# Peak gated-diode current: how it responds to bias, temperature, gate and damage

## The question

An n-channel transistor has been damaged by hot carriers along a strip of its channel next to the drain. Source and drain are tied together, and the p-type body is held at $V_F=$ 0.2 V relative to them, which forward-biases the junctions. The gate voltage is swept, and the body current from recombination at the damaged interface passes through a peak.

One condition is then changed at a time:

1. Further stress raises the trap density in the strip from 10¹¹ to 2 × 10¹¹ cm$^{-2}$ eV$^{-1}$.
2. The body bias is raised to 0.3 V.
3. The temperature is raised from 300 K to 310 K.
4. The gate is set beside the peak, so that the surface potential is off by 50 mV.
5. The body bias is reversed to −0.2 V.

In which direction does the current move, and by what factor?

## Model and conventions

The strip is a model system. It has an assumed width of 10000 nm, an assumed length of 100 nm and a uniform surface potential. Its trap density per area and energy, $D_{it}$, is independent of energy, and the first value in the list above is an assumed one. The other assumed parameters are

- a capture cross-section $\sigma=$ 10⁻¹⁵ cm$^2$, equal for electrons and holes,
- a thermal velocity $v_{th}=$ 10⁷ cm/s at 300 K, equal for both carriers,
- an intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$ at 300 K,
- a temperature-independent band gap $E_g=$ 1.12 eV, with the intrinsic level $E_i$ at its middle.

Carriers are nondegenerate, the traps act independently, and the state is steady. The quasi-Fermi levels at the surface are separated by $qV_F$. With $u=qV_F/kT$, the surface densities therefore obey

$$n_sp_s=n_i^2e^{u}.$$

The rate $R$ counts recombination events per area and time. It is positive for recombination and negative for generation. Each event draws one hole from the body contact, so the strip contributes $I=qAR$ to the current into the body, where $A$ is the strip's area.

## The result to reason with

**One trap.** Let $x=(E-E_i)/kT$, $n_1=n_ie^{x}$ and $p_1=n_ie^{-x}$. A trap with electron occupancy $f$ captures electrons at the net rate $\sigma v_{th}[n_s(1-f)-n_1f]$ and holes at the net rate $\sigma v_{th}[p_sf-p_1(1-f)]$. In the steady state the two are equal, which gives

$$f=\frac{n_s+p_1}{n_s+p_s+n_1+p_1},\qquad r=\sigma v_{th}\,\frac{n_sp_s-n_i^2}{n_s+p_s+2n_i\cosh x}.$$

**Where the peak lies.** The gate changes the ratio of $n_s$ to $p_s$ at a fixed product. Write $n_s=n_ie^{u/2+s}$ and $p_s=n_ie^{u/2-s}$, where $s$ is the surface potential measured from the point $n_s=p_s$ in units of $kT/q$. Then $n_s+p_s=2n_ie^{u/2}\cosh s$ is smallest at $s=0$. The magnitude of $r$ is largest there for every trap energy, so the peak lies at $n_s=p_s=n_ie^{u/2}$.

**All traps.** Define $b>0$ by $\cosh b=e^{u/2}\cosh s$, for $u>0$. Summing over the spectrum gives

$$R=\sigma v_{th}D_{it}kT\,n_i\,\frac{e^u-1}{2}\int_{-\infty}^{\infty}\frac{dx}{\cosh x+\cosh b}.$$

The integrand can be split as

$$\frac{1}{\cosh x+\cosh b}=\frac{1}{2\sinh b}\left[\tanh\frac{x+b}{2}-\tanh\frac{x-b}{2}\right].$$

The bracket is the difference of two copies of one step of height 2, displaced by $2b$, so its integral is $4b$. The integral of the fraction is therefore $2b/\sinh b$, and

$$R=\sigma v_{th}D_{it}kT\,n_i\,(e^u-1)\,\frac{b}{\sinh b}.$$

At the peak, $\sinh b=\sqrt{e^u-1}$, and this becomes

$$\boxed{R_{pk}=\sigma v_{th}D_{it}kT\,n_i\sqrt{e^u-1}\;\operatorname{arccosh}\!\left(e^{u/2}\right)}$$

**The band edges.** The integral runs to infinity, while the traps end at $|x|=X=E_g/2kT$. Since $\cosh x>e^{x}/2$, the two tails together contribute less than $4e^{-X}$ to the integral. Among the cases treated here, this bound is the largest fraction of the integral at 0.3 V, where it is 4.0 × 10⁻⁸.

**A picture for estimates.** The integral equals the area of a rectangle of width $2b$ and height $1/\sinh b$. The peak rate is thus that of a window of traps, $2kTb$ wide in energy, each recombining at the rate $\tfrac12\sigma v_{th}n_i\sqrt{e^u-1}$. In the starting state $e^u$ is 2290, so the 1 beside it may be dropped in an estimate. Then $b\approx u/2+\ln2$, and

$$R_{pk}\approx\sigma v_{th}D_{it}\;n_ie^{u/2}\left(\frac{qV_F}{2}+kT\ln2\right).$$

The factor $n_ie^{u/2}$ is the carrier density at the peak. The bracket is half the width of the window. In the starting state the full window is 236 meV wide, and the peak current is 9.04 × 10⁻¹⁴ A.

## Prediction by reasoning

**1. More traps: up, in proportion.** The carrier densities at the peak follow from their product and their equality, and neither condition contains $D_{it}$. Charge in the added traps can shift the gate voltage at which $n_s=p_s$, but it leaves the peak densities as they were. The current grows by the ratio of the trap densities, 2.

**2. More forward bias: up, for two reasons.** The carrier density at the peak grows by $e^{\Delta u/2}$, a factor of 6.92. The window also widens, because the quasi-Fermi levels move apart, and this adds a factor of 1.42. The product is 9.85.

**3. Higher temperature: up.** Two tendencies compete, since $n_i$ rises while $u=qV_F/kT$ falls. With effective densities of states proportional to $T^{3/2}$,

$$n_ie^{u/2}\propto T^{3/2}\exp\left(-\frac{E_g-qV_F}{2kT}\right).$$

The gap exceeds $qV_F$, so the carrier density rises. The thermal velocity, proportional to $T^{1/2}$, rises too, and so does the window through $kT\ln2$. The exponential alone gives a factor of 1.78. The powers of $T$ and the window bring it to 1.91.

**4. Gate beside the peak: down, on either side.** One carrier becomes more plentiful and the other scarcer. The sum $n_s+p_s$ grows by $\cosh s$ while the product stays fixed, which lowers the rate of a trap in the window by about $1/\cosh s=$ 0.283. The window widens at the same time, because $b\approx u/2+\ln2+\ln\cosh s$. This recovers part of the loss, and the estimated factor is 0.362. It depends on $\cosh s$, so the sign of the offset does not matter.

**5. Reversed bias: opposite sign and much smaller.** Now $n_sp_s<n_i^2$, and the traps generate carriers. Without carriers at the surface the rate of a trap is $-\sigma v_{th}n_i/(2\cosh x)$, which is limited by emission and concentrated around midgap. Since $\int dx/\cosh x=\pi$, the spectrum gives

$$R\to-\frac{\pi}{2}\,\sigma v_{th}D_{it}kT\,n_i .$$

Divided by the starting rate, this is a factor of −0.00720.

## Prediction by calculation

Changes 1 to 3 follow from the boxed result. For the temperature, the inputs scale as

$$\frac{n_i(T)}{n_i(T_0)}=\left(\frac{T}{T_0}\right)^{3/2}\exp\left[\frac{E_g}{2k}\left(\frac1{T_0}-\frac1T\right)\right],\qquad \frac{v_{th}(T)}{v_{th}(T_0)}=\left(\frac{T}{T_0}\right)^{1/2},$$

with $T_0=$ 300 K, while $\sigma$ and $D_{it}$ are held fixed.

Change 4 needs the form with $s$. Its ratio to the peak is

$$\frac{R(s)}{R_{pk}}=\frac{b_s}{b_0}\,\frac{\sinh b_0}{\sinh b_s},\qquad \cosh b_s=e^{u/2}\cosh s,\quad \cosh b_0=e^{u/2}.$$

Change 5 needs the result for $u<0$. There $e^{u/2}<1$, so $b$ becomes imaginary: $b=i\theta$ with $\cos\theta=e^{u/2}$ and $0<\theta<\pi/2$. The product $b\sinh b$ turns into $-\theta\sin\theta$, and

$$R_{pk}=-\sigma v_{th}D_{it}kT\,n_i\sqrt{1-e^{u}}\;\arccos\!\left(e^{u/2}\right).$$

For $u\to-\infty$ the arccosine tends to $\pi/2$ and the root to 1, which returns the limit found by reasoning.

The surface potential, measured from the peak, is varied at 300 K for the starting state with $V_F=$ 0.2 V and $D_{it}=$ 10¹¹ cm$^{-2}$ eV$^{-1}$, and with either the trap density raised to 2 × 10¹¹ cm$^{-2}$ eV$^{-1}$ or the bias raised to 0.3 V. More traps lift the whole curve by one constant factor, and the higher bias lifts it much further. Each curve falls off equally on both sides of its peak.

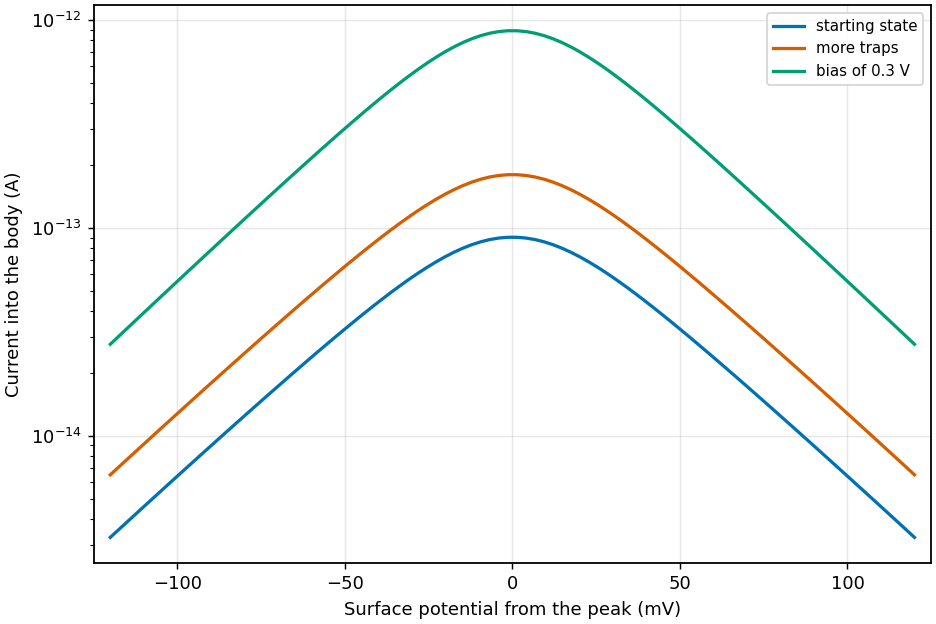

| Change | Factor, by reasoning | Factor, by calculation | Current in A |
|---|---|---|---|
| Starting state | 1 | 1 | 9.04 × 10⁻¹⁴ |
| 1. More traps | 2 | 2 | 1.81 × 10⁻¹³ |
| 2. Bias of 0.3 V | 9.85 | 9.85 | 8.91 × 10⁻¹³ |
| 3. Temperature of 310 K | 1.91 | 1.91 | 1.72 × 10⁻¹³ |
| 4. Gate beside the peak | 0.362 | 0.361 | 3.27 × 10⁻¹⁴ |
| 5. Bias of −0.2 V | −0.00720 | −0.00710 | −6.42 × 10⁻¹⁶ |

In case 5 the magnitude falls by a factor of 141. Since $\theta\sin\theta$ grows steadily towards $\pi/2$, any further reverse bias can raise the generation current by a factor of at most 1.014.

## What this means for a damage reading

The trap density is obtained by dividing the peak current by $qA\sigma v_{th}kT\,n_i\sqrt{e^u-1}\,\operatorname{arccosh}(e^{u/2})$. An unnoticed change in a condition therefore enters the extracted $D_{it}$ with the factor from the table:

- A reading taken at 310 K but evaluated for 300 K gives a $D_{it}$ that is too high by a factor of 1.91.
- A gate setting that misses the peak by 50 mV of surface potential gives 0.361 of the true $D_{it}$.
- An unnoticed rise of the body bias by 29.7 mV above 0.2 V doubles the current, and so passes for a doubling of the damage.